## Recapture-limited destruction of SF$_6$ and CF$_4$

When SF$_6$ loses a fluorine atom, the fragment SF$_5$ can take a fluorine atom back before it is oxidised. The break then destroys nothing. The net destruction constant is therefore the breaking rate multiplied by the probability that the fragment escapes recapture. This appendix derives that constant, bounds the error of its quasi-steady form, and extends it to reversible breakup and to fluorine released by the destruction itself.

### Premises and conventions

The gas is a well-mixed, isothermal parcel of constant volume. Symbols $P$, $R$ and $D$ denote the number densities of parent, radical and final product, and $[\mathrm F]$ and $[\mathrm O]$ those of the atoms. Time $t$ starts when the parcel enters the plasma, with $P=P_0$, $R=0$ and $D=0$. For SF$_6$ the steps are

$$\mathrm{SF_6}\xrightarrow{k_1}\mathrm{SF_5+F},\qquad \mathrm{SF_5+F}\xrightarrow{k_r}\mathrm{SF_6},\qquad \mathrm{SF_5+O}\xrightarrow{k_O}\mathrm{SOF_4+F}.$$

1. The breaking rate $k_1$ is constant. For electron impact, $k_1=k_e n_e$, with a fixed rate coefficient $k_e$ and a fixed electron density $n_e$.
2. Recapture has an effective two-body coefficient $k_r$, taken at the pressure and temperature of the parcel. Any dependence on a third body is contained in it.
3. The radical is removed at the first-order rate $k_s$. For removal by oxygen atoms, $k_s=k_O[\mathrm O]$ with $[\mathrm O]$ held constant. Other irreversible first-order losses of the radical add to $k_s$.
4. The product does not return to the radical or the parent.

The rates $k_1$ and $k_s$ have the unit s$^{-1}$, and $k_r$ and $k_O$ have the unit cm$^3$ s$^{-1}$. Two abbreviations are used:

$$g=k_r[\mathrm F],\qquad \sigma=k_s+g .$$

Here $g$ is the recapture frequency of one radical and $\sigma$ its total loss frequency. All rates are positive.

The same equations describe CF$_4$ under the same premises, with $P$, $R$ and $D$ standing for CF$_4$, CF$_3$ and COF$_2$ and with that molecule's own rate constants. The oxidation step is then $\mathrm{CF_3+O\to COF_2+F}$.

### The quasi-steady destruction constant

Breaking removes a parent and recapture restores one. Breaking creates a radical, while recapture and removal consume one. Hence

$$\frac{dP}{dt}=-k_1P+gR,\qquad \frac{dR}{dt}=k_1P-\sigma R .$$

The quasi-steady premise is that $|dR/dt|$ is small compared with the loss term $\sigma R$. Dropping $dR/dt$ from the radical balance gives

$$R=\frac{k_1}{\sigma}P .$$

Insertion into the parent balance gives

$$\frac{dP}{dt}=-k_1\left(1-\frac{g}{\sigma}\right)P=-k_1\frac{\sigma-g}{\sigma}P .$$

Since $\sigma-g=k_s$, the net destruction constant, defined by $dP/dt=-kP$, is

$$\boxed{\,k=\frac{k_1k_s}{k_s+k_r[\mathrm F]}\,}$$

The factor $k_s/\sigma$ is a probability. A radical exposed to two competing first-order losses is removed with probability $\eta=k_s/\sigma$ and recaptured with probability $1-\eta=g/\sigma$. If each break is followed by an independent trial of this kind, destruction takes place at the $n$th break with probability $\eta(1-\eta)^{n-1}$. The mean number of breaks per destroyed molecule is

$$\sum_{n=1}^{\infty}n\,\eta(1-\eta)^{n-1}=\frac1\eta=1+\frac{k_r[\mathrm F]}{k_s}.$$

Two limits follow from the boxed result. For $g\ll k_s$, nearly every break destroys a molecule and $k\to k_1$. For $g\gg k_s$, destruction is recapture-limited:

$$k\to\frac{k_1k_s}{k_r[\mathrm F]}=k_1\,\frac{k_O[\mathrm O]}{k_r[\mathrm F]},$$

where the last form holds for removal by O. In this limit the atomic densities enter through the ratio $[\mathrm O]/[\mathrm F]$.

Between the limits, logarithmic derivatives measure the response to each rate. From $\ln k=\ln k_1+\ln k_s-\ln(k_s+g)$,

$$\frac{\partial\ln k}{\partial\ln k_1}=1,\qquad
\frac{\partial\ln k}{\partial\ln k_s}=1-\frac{k_s}{\sigma}=\frac g\sigma,\qquad
\frac{\partial\ln k}{\partial\ln[\mathrm F]}=-\frac g\sigma .$$

A small relative increase of the scavenging rate thus has the same effect as an equal relative decrease of the fluorine density.

### Error bound at constant fluorine density

For constant $[\mathrm F]$ the two balances are linear, and the quasi-steady step can be checked against their full solution. Let both densities vary as $e^{-\lambda t}$. The balances become

$$(k_1-\lambda)P=gR,\qquad(\sigma-\lambda)R=k_1P .$$

A nonzero solution requires $(k_1-\lambda)(\sigma-\lambda)=gk_1$. With $k_1\sigma-k_1g=k_1k_s$ this is

$$f(\lambda)=\lambda^2-(k_1+\sigma)\lambda+k_1k_s=0,$$

$$\lambda_\pm=\frac{k_1+\sigma\pm\sqrt{(k_1+\sigma)^2-4k_1k_s}}{2}.$$

Now $f(0)=k_1k_s>0$ and $f(k_1)=-k_1g<0$. Because $f$ is a parabola that opens upwards, its roots satisfy

$$0<\lambda_-<k_1<\lambda_+ .$$

The initial conditions $P(0)=P_0$ and $P'(0)=-k_1P_0$ fix the two amplitudes:

$$\frac{P(t)}{P_0}=\frac{\lambda_+-k_1}{\lambda_+-\lambda_-}e^{-\lambda_-t}+\frac{k_1-\lambda_-}{\lambda_+-\lambda_-}e^{-\lambda_+t}.$$

The sum of the roots is $k_1+\sigma$, so $\lambda_+=\sigma+(k_1-\lambda_-)>\sigma$. The initial transient therefore decays faster than $e^{-\sigma t}$, and the later decay has the constant $\lambda_-$.

The product of the roots is $k_1k_s$, which gives

$$\lambda_-=\frac{k_1k_s}{\sigma+k_1-\lambda_-}.$$

Comparison with $k=k_1k_s/\sigma$ yields

$$\frac{k-\lambda_-}{k}=\frac{k_1-\lambda_-}{\sigma+k_1-\lambda_-} .$$

The right side is positive. It has the form $y/(\sigma+y)$, which increases with $y$, and $y=k_1-\lambda_-<k_1$. Therefore

$$0<\frac{k-\lambda_-}{k}<\frac{k_1}{k_1+\sigma}.$$

The quasi-steady constant exceeds the late decay constant by less than this fraction of $k$. At constant $[\mathrm F]$, the condition $k_1\ll\sigma$ is sufficient for the boxed result.

A related quantity needs no quasi-steady premise. Both densities vanish at long times because both $\lambda_\pm$ are positive. Integrating the sum of the two balances, $d(P+R)/dt=-k_sR$, over all times gives $k_s\int_0^\infty R\,dt=P_0$. Integrating the radical balance gives $k_1\int_0^\infty P\,dt=\sigma\int_0^\infty R\,dt$. Together,

$$\frac1{P_0}\int_0^\infty P\,dt=\frac{\sigma}{k_1k_s}=\frac1k .$$

The mean total time that a molecule spends as parent is thus $1/k$ for any ratio $k_1/\sigma$, provided $[\mathrm F]$ is constant.

### Further breakup that can be reversed

Further breakup belongs in $k_s$ at its full rate if the smaller fragment does not return. Suppose instead that SF$_5$ breaks into SF$_4$ and F at rate $k_b$, that SF$_4$ recaptures F at frequency $q=k_q[\mathrm F]$, and that SF$_4$ is removed irreversibly at rate $m$. Let $Q$ be the density of SF$_4$. With oxidation of SF$_5$ at rate $k_O[\mathrm O]$, the quasi-steady balances of the two fragments are

$$0=k_bR-(m+q)Q,$$

$$0=k_1P+qQ-\left(g+k_O[\mathrm O]+k_b\right)R .$$

The first gives $Q=k_bR/(m+q)$. Substitution into the second combines two terms:

$$k_b-\frac{k_bq}{m+q}=\frac{k_bm}{m+q}.$$

The radical balance then reads $k_1P=(g+k_s^{\rm eff})R$, with

$$k_s^{\rm eff}=k_O[\mathrm O]+k_b\,\frac{m}{m+k_q[\mathrm F]} .$$

The boxed formula keeps its form with $k_s$ replaced by $k_s^{\rm eff}$. Breakup is weighted by the probability that the smaller fragment also escapes recapture.

### Fluorine released by destruction

The fluorine density need not stay constant. Consider removal by O alone, with no supply or loss of F atoms other than the three steps listed at the start. Then

$$\frac{d[\mathrm F]}{dt}=k_1P-k_r[\mathrm F]R+k_sR,\qquad \frac{dD}{dt}=k_sR .$$

The radical balance allows the first equation to be written as $d[\mathrm F]/dt=dR/dt+2\,dD/dt$. Integration from the initial density $[\mathrm F]_0$ gives

$$[\mathrm F]=[\mathrm F]_0+R+2D .$$

Conservation of sulfur gives $D=P_0-P-R$, so

$$[\mathrm F]=[\mathrm F]_0+2(P_0-P)-R .$$

The radical density can be bounded. Since $R$ and $D$ are not negative, $[\mathrm F]\ge[\mathrm F]_0$ and $\sigma\ge\sigma_0=k_s+k_r[\mathrm F]_0$. At a maximum of $R$ its derivative vanishes, so $R=k_1P/\sigma\le k_1P_0/\sigma_0$. The fraction of $[\mathrm F]$ represented by $R$ is therefore at most $k_1P_0/(\sigma_0[\mathrm F]_0)$. With this fraction taken as small, $R$ is dropped from the fluorine balance.

Let $x=P/P_0$ be the remaining fraction, and define

$$b=2k_rP_0,\qquad a=\sigma_0+b .$$

The radical loss frequency is then $\sigma(x)=\sigma_0+b(1-x)$, and the quasi-steady law becomes

$$\frac{dx}{dt}=-\frac{k_1k_s\,x}{\sigma_0+b(1-x)} .$$

Separation of variables gives

$$k_1k_st=\int_x^1\frac{a-bu}{u}\,du=a\ln\frac1x-b(1-x).$$

To solve for $x$, rearrange this as $\ln x-(b/a)x=-(k_1k_st+b)/a$. Exponentiation and multiplication by $-b/a$ give

$$-\frac ba x\,e^{-bx/a}=-\frac ba\,e^{-(k_1k_st+b)/a}.$$

The left side has the form $we^w$ with $w=-bx/a$. Because $0<x\le1$ and $b<a$, $w$ lies between $-1$ and 0. This selects the principal branch $W_0$ of the Lambert function:

$$x(t)=-\frac ab\,W_0\!\left(-\frac ba\,e^{-(k_1k_st+b)/a}\right).$$

The quasi-steady premise can be checked along this solution. With $R=k_1P/\sigma$ and $d\sigma/dt=2k_rkP$,

$$\frac{1}{\sigma R}\left|\frac{dR}{dt}\right|=\varepsilon=\frac{k}{\sigma}\left(1+\frac{2k_rP}{\sigma}\right),\qquad k=\frac{k_1k_s}{\sigma}.$$

As destruction proceeds, $P$ falls and $\sigma$ rises, so $\varepsilon$ is largest at the start. The condition $\varepsilon(0)\ll1$ thus makes the dropped term small compared with the retained loss term throughout this solution. The radical starts at zero rather than at its quasi-steady value, and this initial mismatch decays at least as fast as $e^{-\sigma_0t}$.

### Numerical illustration: SF$_6$ with O$_2$ in a microwave abatement plasma

A model parcel of SF$_6$, O$_2$ and argon enters at 100 Pa and 1000 K. It contains 2 % SF$_6$ and 10 % O$_2$ by number, and it stays in the plasma for 100 ms. The ideal-gas law gives a total density $n=p/(k_BT)$ of 7.24 × 10¹⁵ cm$^{-3}$, to which all fractions refer.

The remaining parameters are assumed:

- electron density $n_e$: 10¹² cm$^{-3}$
- electron-impact breaking coefficient $k_e$: 10⁻¹⁰ cm$^3$ s$^{-1}$
- coefficient $k_O$ for SF$_5$ with O: 2 × 10⁻¹¹ cm$^3$ s$^{-1}$
- effective recapture coefficient $k_r$: 3 × 10⁻¹¹ cm$^3$ s$^{-1}$
- constant atomic-oxygen fraction: 1 %
- atomic-fluorine fraction at entry: 2 %

The O$_2$ feed holds 10 oxygen atoms per SF$_6$ molecule, while conversion to SOF$_4$ binds one. The rates at entry are

- $k_1=k_en_e$: 100 s$^{-1}$
- $k_s=k_O[\mathrm O]$: 1450 s$^{-1}$
- $g=k_r[\mathrm F]_0$: 4350 s$^{-1}$

Recapture is faster than oxidation. The escape probability is 0.250, so one destruction takes 4 breaks on average. The net constant at entry is $k=$ 25 s$^{-1}$. If $[\mathrm F]$ stays at its entry value, the full linear solution gives $\lambda_-=$ 24.7 s$^{-1}$. The quasi-steady value is higher by 1.28 % of $k$, within the derived bound of 1.70 %.

If the released fluorine accumulates, the largest dropped fraction in the radical balance is $\varepsilon(0)=$ 0.0108, and the bound on $R/[\mathrm F]$ is 0.0173. The table compares three closures of the model. The last column gives the time at which 5 % of the SF$_6$ remains.

| Closure | SF$_6$ fraction remaining after 100 ms | Time to 5 % remaining (ms) |
|---|---:|---:|
| No recapture, $e^{-k_1t}$ | 4.54 × 10⁻⁵ | 30.0 |
| $[\mathrm F]$ fixed at entry value, $e^{-kt}$ | 0.0821 | 120 |
| Released F accumulates, $x(t)$ | 0.232 | 243 |

With accumulation, the model parcel destroys 76.8 % of its SF$_6$ during the stay. At entry, doubling $[\mathrm O]$ with $k_1$ and $[\mathrm F]$ unchanged multiplies the net constant by 1.60, whereas doubling $k_1$ multiplies it by 2.

The plot below shows the remaining SF$_6$ against time in the plasma for the three closures, with the pressure, temperature, entry composition, atomic-oxygen density and rate parameters of the model parcel held fixed. The two curves with recapture start with the same slope, then separate as released fluorine slows the destruction. They reach the line at 5 % after 120 ms with $[\mathrm F]$ fixed and after 243 ms with accumulation.

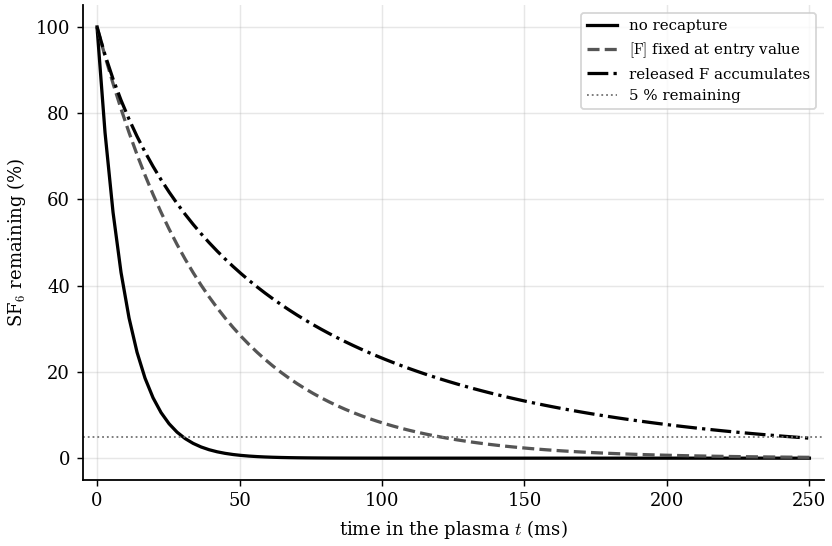

